\section*{Appendix: Doping and band bending from depletion radii under a hemispherical nanocontact}

\paragraph{Problem.} A Ni nanocontact on n-type 4H-SiC is modelled as a metallic hemisphere of radius $a$ let into a flat semiconductor surface. The reverse bias $U\ge 0$ drops entirely across the depleted zone, whose outer radius is $R$. The following readings are made up for this exercise and rounded to whole nanometres:
\begin{center}
\begin{tabular}{lccc}
Reading $i$ & 1 & 2 & 3\\
$U_i$ (V) & 0 & 5 & 10\\
$R_i$ (nm) & 113 & 180 & 217
\end{tabular}
\end{center}
The contact radius is 10 nm. The independent standard errors are $\sigma_R=$ 1 nm for each $R_i$ and $\sigma_a=$ 0.5 nm for $a$. The model semiconductor is isotropic, with an assumed relative permittivity of 10. Infer the donor density $N_D$ and the zero-bias band bending $\psi_0$ from readings 1 and 3, and test the model with reading 2.

\paragraph{Forward model.} Let the donors be uniform and fully ionized, with no mobile charge at $a<r<R$ and no field at $r\ge R$. The free surface carries no charge and no normal field, so the potential depends on $r$ alone. With $\varepsilon$ the absolute permittivity and $q>0$ the elementary charge, Gauss's law gives the field magnitude, directed towards the metal:
\begin{equation}
F(r)=\frac{qN_D}{3\varepsilon}\,\frac{R^3-r^3}{r^2}.
\end{equation}
Integration from $a$ to $R$ gives the band bending
\begin{equation}
\psi_s=\frac{qN_D}{3\varepsilon}\,G,\qquad
G=\frac{R^3}{a}-\frac{3R^2}{2}+\frac{a^2}{2}.
\end{equation}
Let $W=(2\varepsilon\psi_s/qN_D)^{1/2}$ be the planar depletion width. Then $G=3W^2/2$, so $R/a\to\infty$ as $a/W\to0$, and the first term of $G$ dominates:
\begin{equation}
R\to\left(\frac{3\varepsilon a\psi_s}{qN_D}\right)^{1/3},\qquad
F(a)=\frac{\psi_s}{a}\,\frac{R^3-a^3}{aG}\to\frac{\psi_s}{a}.
\end{equation}
The limiting contact field does not contain the doping.

\paragraph{Inversion.} Put $\psi_s=\psi_0+U_i$, $G_i=G(R_i)$ and $D=G_3-G_1$. Subtracting reading 1 from reading 3 eliminates $\psi_0$:
\begin{equation}
N_D=\frac{3\varepsilon U_3}{qD},\qquad \psi_0=U_3\,\frac{G_1}{D}.
\end{equation}
The permittivity cancels from $\psi_0$.

\paragraph{Errors.} With $g_i=\partial G_i/\partial R_i=3R_i(R_i-a)/a$ and $A=(R_3^3-R_1^3)/(a^2D)$, first-order differentiation at fixed $\varepsilon$ and $U_3$ gives
\begin{equation}
\frac{\delta N_D}{N_D}=\frac{g_1\,\delta R_1-g_3\,\delta R_3}{D}+A\,\delta a,
\end{equation}
\begin{equation}
\frac{\delta\psi_0}{\psi_0}=\frac{g_1G_3}{G_1D}\,\delta R_1-\frac{g_3}{D}\,\delta R_3
+\left(A-\frac{R_1^3/a^2-a}{G_1}\right)\delta a.
\end{equation}
Independent contributions add in quadrature.

\paragraph{Solution.} The donor density is 2.01 × 10¹⁶ cm$^{-3}$, with a relative standard error of 5.6\,\%. The band bending is 1.52 V, with a standard error of 0.055 V. The error in $a$ contributes most to $N_D$; the errors in $R_1$ and $R_3$ contribute most to $\psi_0$.

For reading 2 these parameters predict $R=$ 180.4 nm, which agrees with the datum within $\sigma_R$.

At zero bias $W$ is 289 nm. The limiting formula gives $R=$ 108 nm, below the reading $R_1$. The contact field is 0.175 V/nm from the full expression and 0.152 V/nm from $\psi_0/a$.

The limiting formula runs below the full model over the whole bias range shown, while the full model passes through readings 1 and 3, from which it was fixed, and close to the test reading 2. The curves give the depletion radius $R$ against the reverse bias $U$ for $a=$ 10 nm and a relative permittivity of 10, with $N_D=$ 2.01 × 10¹⁶ cm$^{-3}$ and $\psi_0=$ 1.52 V held fixed.

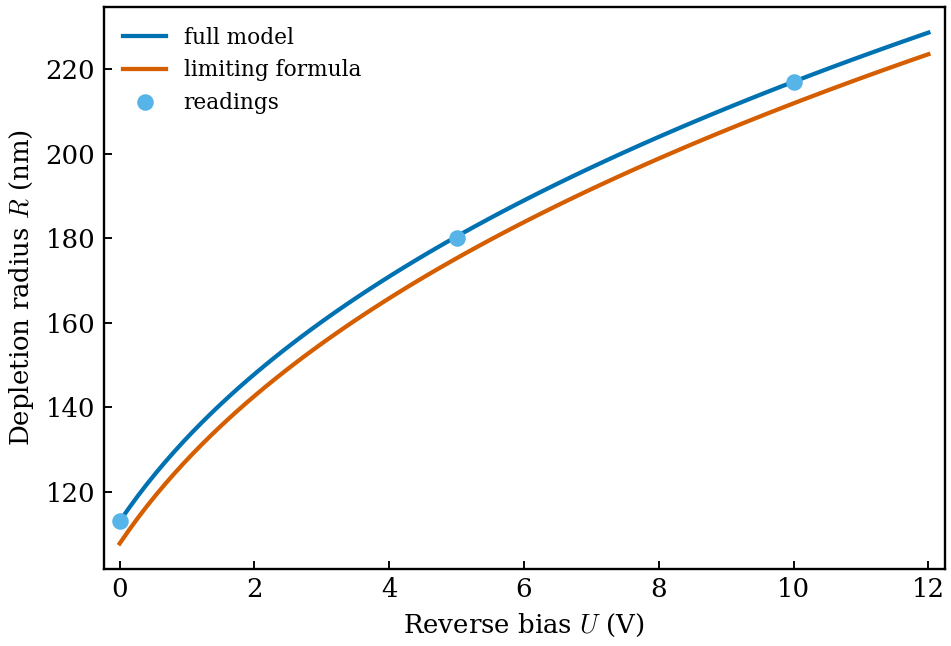

